\section*{Bi$_2^+$ against Bi$^+$ in silicon: response of the molecular-effect ratio}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Projectile: $n$ equal atoms, all with the same velocity. Reference: $n$ separate monomers with the same energy $E$ per atom. For $n=2$ the molecular ion therefore carries $2E$.
\item Each atom deposits the energy $E_1=fE$ in displacement cascades, with a fixed fraction $f$.
\item Each cascade is an isotropic Gaussian of width $s$ (rms per axis), centred at $\mathbf r_i$:
\begin{equation}
e_i(\mathbf r)=\frac{E_1}{(2\pi s^2)^{3/2}}\,
\exp\!\left[-\frac{|\mathbf r-\mathbf r_i|^2}{2s^2}\right].
\end{equation}
\item Energy densities from one molecule add before damage forms. Different impacts do not overlap. Integrals run over all space.
\item Local damage (displaced atoms per volume) is $ae+be^2$, with $a>0$ and $b>0$, as long as it stays below the atomic density $N$ of the target.
\item The cascade centres of one molecule are drawn independently from one isotropic Gaussian of rms $\sigma$ per axis.
\end{itemize}

\subsection*{2. The ratio}

The linear term integrates to $aE_1$ per atom, wherever the centres lie. The quadratic term needs the overlap of two cascades at distance $d_{ij}$. With $\mathbf m$ the midpoint of the two centres,
\begin{equation}
|\mathbf r-\mathbf r_i|^2+|\mathbf r-\mathbf r_j|^2
=2|\mathbf r-\mathbf m|^2+\tfrac12 d_{ij}^2 ,
\end{equation}
so that
\begin{equation}
\int e_ie_j\,d^3r
=\frac{E_1^2(\pi s^2)^{3/2}}{(2\pi s^2)^3}\,e^{-d_{ij}^2/(4s^2)}
=\frac{E_1^2}{(4\pi s^2)^{3/2}}\,e^{-d_{ij}^2/(4s^2)} .
\end{equation}
The square of the total density has $n$ self terms and $n(n-1)$ ordered cross terms. Let $S$ be the mean of $\exp[-d^2/(4s^2)]$ over pairs and impacts. The mean damage per molecule is
\begin{equation}
D_n=naE_1\{1+B[1+(n-1)S]\},\qquad
B=\frac{bE_1}{a(4\pi s^2)^{3/2}} .
\end{equation}
Division by $nD_1=naE_1(1+B)$ gives the damage per atom relative to monomers:
\begin{equation}
R=\frac{1+B[1+(n-1)S]}{1+B}.
\end{equation}
The excess over unity is
\begin{equation}
X\equiv R-1=(n-1)\,S\,\frac{B}{1+B}.
\end{equation}
At given $n$, two factors control it: $S$ measures overlap, and $B/(1+B)$ is the quadratic share of monomer damage. Since $0<S\le1$, it follows that $1<R<n$ for $n\ge2$.

\textbf{Overlap from straggling.} Each component of the separation is Gaussian with variance $2\sigma^2$. One axis contributes $(1+\sigma^2/s^2)^{-1/2}$ to the mean, and three axes give
\begin{equation}
S=\left(1+\frac{\sigma^2}{s^2}\right)^{-3/2}
=\left(\frac{s^2}{s^2+\sigma^2}\right)^{3/2}.
\end{equation}

\subsection*{3. Baseline and question}

Model silicon target, $E=15$ keV per atom. Assumed parameters: $f=0.8$, $a=0.02$ eV$^{-1}$, $b=0.0012$ nm$^3$\,eV$^{-2}$, $s=3$ nm, $\sigma=2$ nm, $N=50$ nm$^{-3}$. Then $E_1=12$ keV and
\begin{equation}
B=0.599,\qquad S=0.576,\qquad X=0.216,\qquad R=1.22.
\end{equation}
All numbers below belong to this model.

The energy density of one molecule is at most $\hat e=nE_1/(2\pi s^2)^{3/2}$, reached when all its centres coincide. Among the cases below $\hat e$ is largest for Bi$_2^+$ at $s=2$ nm. There $a\hat e+b\hat e^2=47.3$ nm$^{-3}$, which is below $N$, so the damage law applies to every case.

\textbf{Question.} In which direction, and by how much, does the molecular effect respond to each of these changes, made one at a time from the baseline?
\begin{enumerate}
\item The centre straggle $\sigma$ rises to 4 nm.
\item The energy per atom rises to 30 keV, at fixed $s$ and $\sigma$.
\item The energy rises as in 2, but $s$ and $\sigma$ grow with it.
\item The cascade width $s$ changes to 4 nm, or to 2 nm.
\item Bi$_3^+$ replaces Bi$_2^+$ at the same energy per atom.
\item Bi$_2^+$ and Bi$^+$ are compared at the same accelerating voltage.
\end{enumerate}
Primes mark changed values.

\subsection*{4. Change 1: more widely scattered centres}

\textbf{Reasoning.} A single cascade is unaltered, so $B$ stays. The centres move apart, so $S$ and $X$ fall. For a doubled $\sigma$,
\begin{equation}
\frac{X'}{X}=\left(\frac{s^2+\sigma^2}{s^2+4\sigma^2}\right)^{3/2},
\end{equation}
which lies between $1/8$ and 1.

\textbf{Calculation.} $S'=0.216$ and $X'=0.0809$, so $R'=1.08$. The excess is multiplied by 0.375.

\subsection*{5. Change 2: more energy in the same volume}

\textbf{Reasoning.} The geometry is fixed, so $S$ stays. The density rises, and $B$ rises in proportion to $E$. The molecular effect grows. Monomer damage also becomes more quadratic, which holds the growth back. With $k=E'/E$,
\begin{equation}
\frac{X'}{X}=\frac{k(1+B)}{1+kB},
\end{equation}
which lies between 1 and $k$ for $k>1$. Doubling the energy less than doubles the excess.

\textbf{Calculation.} $B'=1.20$ and $X'=0.314$, so $R'=1.31$. The excess is multiplied by 1.46.

\subsection*{6. Change 3: more energy in a growing volume}

\textbf{Reasoning.} Let both lengths scale as $E^p$, with the assumed exponent $p=0.5$. The ratio $\sigma/s$ and hence $S$ stay. The volume grows as $E^{3p}$, so
\begin{equation}
B\propto E^{1-3p},\qquad
\frac{d\ln X}{d\ln E}=\frac{1-3p}{1+B}.
\end{equation}
The sign turns at $p=1/3$. Here $p>1/3$: the volume grows faster than the energy, the cascade is diluted, and the molecular effect falls. With $\kappa=k^{1-3p}<1$ the factor is $\kappa(1+B)/(1+\kappa B)$, which lies between $\kappa=0.707$ and 1.

\textbf{Calculation.} $s'=4.24$ nm, $\sigma'=2.83$ nm, $B'=0.423$ and $X'=0.171$, so $R'=1.17$. The excess is multiplied by 0.794. The same energy step has the opposite sign to change 2.

\subsection*{7. Change 4: wider or narrower cascades}

\textbf{Reasoning.} Two effects compete. Wider cascades overlap better, so $S$ rises. They are also more dilute, so $B$ falls. Put $C=Bs^3=bE_1/[a(4\pi)^{3/2}]$, which does not depend on $s$. For $n=2$,
\begin{equation}
X=\frac{C}{(s^2+\sigma^2)^{3/2}\,(1+C/s^3)} ,
\end{equation}
\begin{equation}
\frac{d\ln X}{d\ln s}
=3\left[\frac{B}{1+B}-\frac{s^2}{s^2+\sigma^2}\right]
=\frac{3\,(C\sigma^2-s^5)}{(C+s^3)(s^2+\sigma^2)} .
\end{equation}
The excess rises with $s$ up to a single maximum at
\begin{equation}
s_*=(C\sigma^2)^{1/5}
\end{equation}
and falls beyond it. Here $s_*=2.30$ nm, below the baseline width, and the baseline slope is $d\ln X/d\ln s=-0.954$.

\emph{Widening} moves away from the maximum: $X$ falls. The product $BS=C/(s^2+\sigma^2)^{3/2}$ is multiplied by 0.524. The denominator $1+B$ also falls, so the factor for $X$ lies between this number and 1.

\emph{Narrowing} to 2 nm crosses the maximum, so the slope at the baseline does not settle the sign. The product $BS$ is multiplied by 2.07, and the denominator $1+B$ by 1.89. The product gains more, so $X$ rises.

The rising overlap $S$ is compared with the falling quadratic share $B/(1+B)$ as the cascade width $s$ varies, together with their product, the excess $X$ for Bi$_2^+$. The energy $E=15$ keV per atom, the straggle $\sigma=2$ nm and the parameters $f$, $a$ and $b$ keep their baseline values. The excess has a shallow maximum at $s_*=2.30$ nm and declines towards larger widths, where the loss of quadratic share outweighs the better overlap.

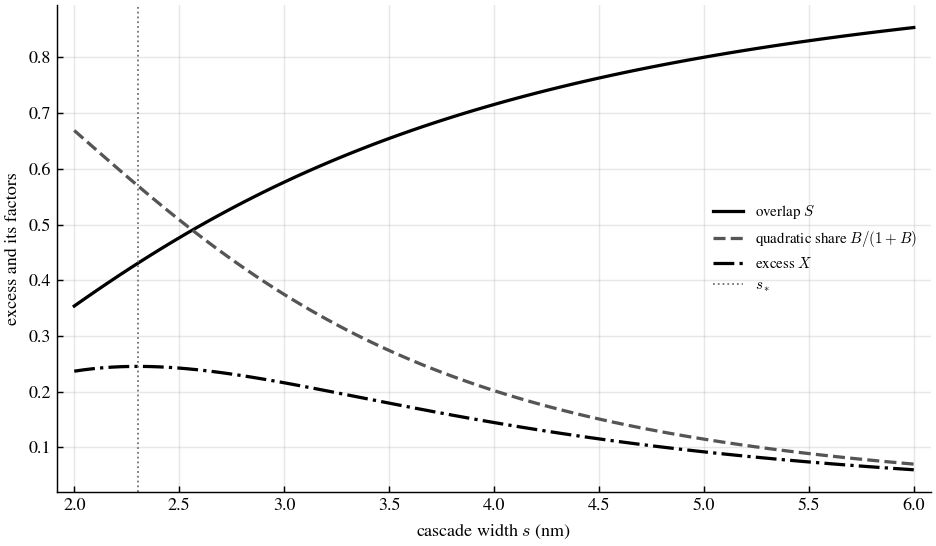

\textbf{Calculation.}
\begin{center}
\begin{tabular}{lcccc}
\hline
$s$ (nm) & $B$ & $S$ & $X$ & $R$\\
\hline
2 & 2.02 & 0.354 & 0.236 & 1.24\\
2.30 (maximum) & 1.32 & 0.430 & 0.245 & 1.25\\
3 (baseline) & 0.599 & 0.576 & 0.216 & 1.22\\
4 & 0.253 & 0.716 & 0.144 & 1.14\\
\hline
\end{tabular}
\end{center}

\subsection*{8. Change 5: a third atom}

\textbf{Reasoning.} The third centre follows the same distribution, so the pair average $S$ stays. $B$ belongs to one atom and stays as well. Each atom now has two partners instead of one. The excess per atom doubles.

\textbf{Calculation.} $X'=2SB/(1+B)=0.431$, so $R'=1.43$.

\subsection*{9. Change 6: equal accelerating voltage}

Both ions are singly charged, so both now carry the energy $E$. The two equal atoms of Bi$_2^+$ share it, and each deposits $E_1/2$. The energy per atom differs from that of the monomer, so the comparison must start from $D_n$. Let $B_h$ be the value of $B$ for an atom of energy $E/2$. The damage per \emph{ion}, relative to Bi$^+$, is
\begin{equation}
Q=\frac{1+B_h(1+S)}{1+B}.
\end{equation}
The damage per implanted \emph{atom} has the ratio $Q/2$.

\textbf{Reasoning, fixed lengths.} The same total energy is split between two centres. Splitting cannot raise the integral of $e^2$ when the width is fixed. With $B_h=B/2$,
\begin{equation}
Q=1-\frac{B(1-S)}{2(1+B)} ,
\end{equation}
so $1/2<Q\le1$. The molecular ion does less damage than the monomer ion whenever $S<1$.

\textbf{Reasoning, lengths scaling as $E^p$.} The slower atoms make smaller cascades, and $B_h=2^{3p-1}B$. $S$ stays. The condition for $Q>1$ is
\begin{equation}
2^{3p-1}(1+S)>1 ,
\end{equation}
which any $p\ge1/3$ meets because $S>0$. With the exponent of change 3 the molecular ion does more damage.

\textbf{Calculation.} Fixed lengths: $Q=0.921$, or 0.460 per atom. Scaled lengths: $B_h=0.847$ and $Q=1.46$, or 0.730 per atom.

\subsection*{10. Summary of responses at equal energy per atom}

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $B$ & $S$ & $X'/X$\\
\hline
1. $\sigma$ doubled & same & falls & 0.375\\
2. $E$ doubled, lengths fixed & rises & same & 1.46\\
3. $E$ doubled, lengths grow & falls & same & 0.794\\
4. $s$ widened & falls & rises & 0.669\\
4. $s$ narrowed & rises & falls & 1.10\\
5. third atom & same & same & 2\\
\hline
\end{tabular}
\end{center}

When one of $B$ and $S$ stays fixed at given $n$, the other sets the sign. When they move in opposite directions because $s$ changes, the position relative to $s_*$ sets the sign of a small step; for a step across $s_*$, comparing the two values of $X$ gives the sign.